# Counting the solutions for stretched H₂

The unrestricted Hartree-Fock run (6-31G basis) for H₂ at 3.0 bohr, about twice the equilibrium distance, has settled on one electron in orbital $a$, mostly on the left atom, and one with opposite spin in its mirror image $b$. This breaks two symmetries: spin rotation and inversion. I expected each to multiply the solutions: one family from turning the spins, and a second from inverting every member. So I drew four turns and inverted each. Inversion swaps the orbitals, while each electron keeps its spin direction.

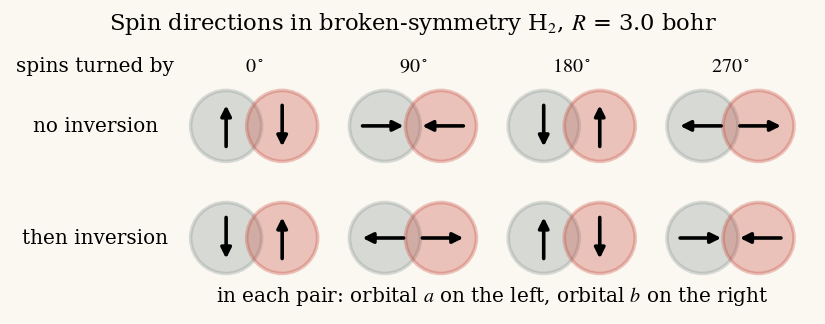

The lower row holds nothing new. Choose any pair there and look for its twin in the upper row. There always is one, and the difference between the two column angles is the same for all four pairs.

Are the twins really the same state, or do the arrows just look alike? Quick test on the first column. The starting determinant is $|a{\uparrow}\;b{\downarrow}|$.

- Inversion gives $|b{\uparrow}\;a{\downarrow}|$.
- Turning the spins by the angle found above sends ${\uparrow}\to{\downarrow}$ and ${\downarrow}\to-{\uparrow}$, which gives $|a{\downarrow}\;({-b{\uparrow}})|$.

The overlap of these two is the determinant of their orbital overlaps:

$$\begin{vmatrix}0&-1\\1&0\end{vmatrix}=0\cdot0-(-1)(1)=1 .$$

They are the same state.

Could it be that inversion simply does nothing? Then the inverted state would also have overlap 1 with the starting one. With $\langle a|b\rangle=0.559$ I get

$$\begin{vmatrix}0.559&0\\0&0.559\end{vmatrix}=0.559^2\approx0.31 .$$

So inversion does lead to a different state, but to one that the spin rotations had already reached.

That corrects my counting rule. Broken symmetries don't simply multiply the number of solutions, because a combination of them may survive. Here, inversion followed by the right spin turn restores the original determinant, although neither step does so alone. Turning the spin axis in every direction, not just within the page, gives a whole sphere of equal-energy solutions. Inversion carries each point of that sphere to the opposite point; it doesn't make a second sphere.

The surviving combination also tells me about the charge. Spin turns leave the total electron density alone, so inversion must leave it alone too. The density is even between the atoms; only the spin pattern is lopsided.

When would doubling happen? Suppose a solution had both electrons in one orbital leaning to the left. Inversion would make it lean to the right, and no spin turn could bring it back. That would give two separate copies.

One note before I read the arrows as nature: the exact ground state is a singlet, with no preferred spin axis. The arrows belong to the single-determinant approximation, which here mixes singlet and triplet.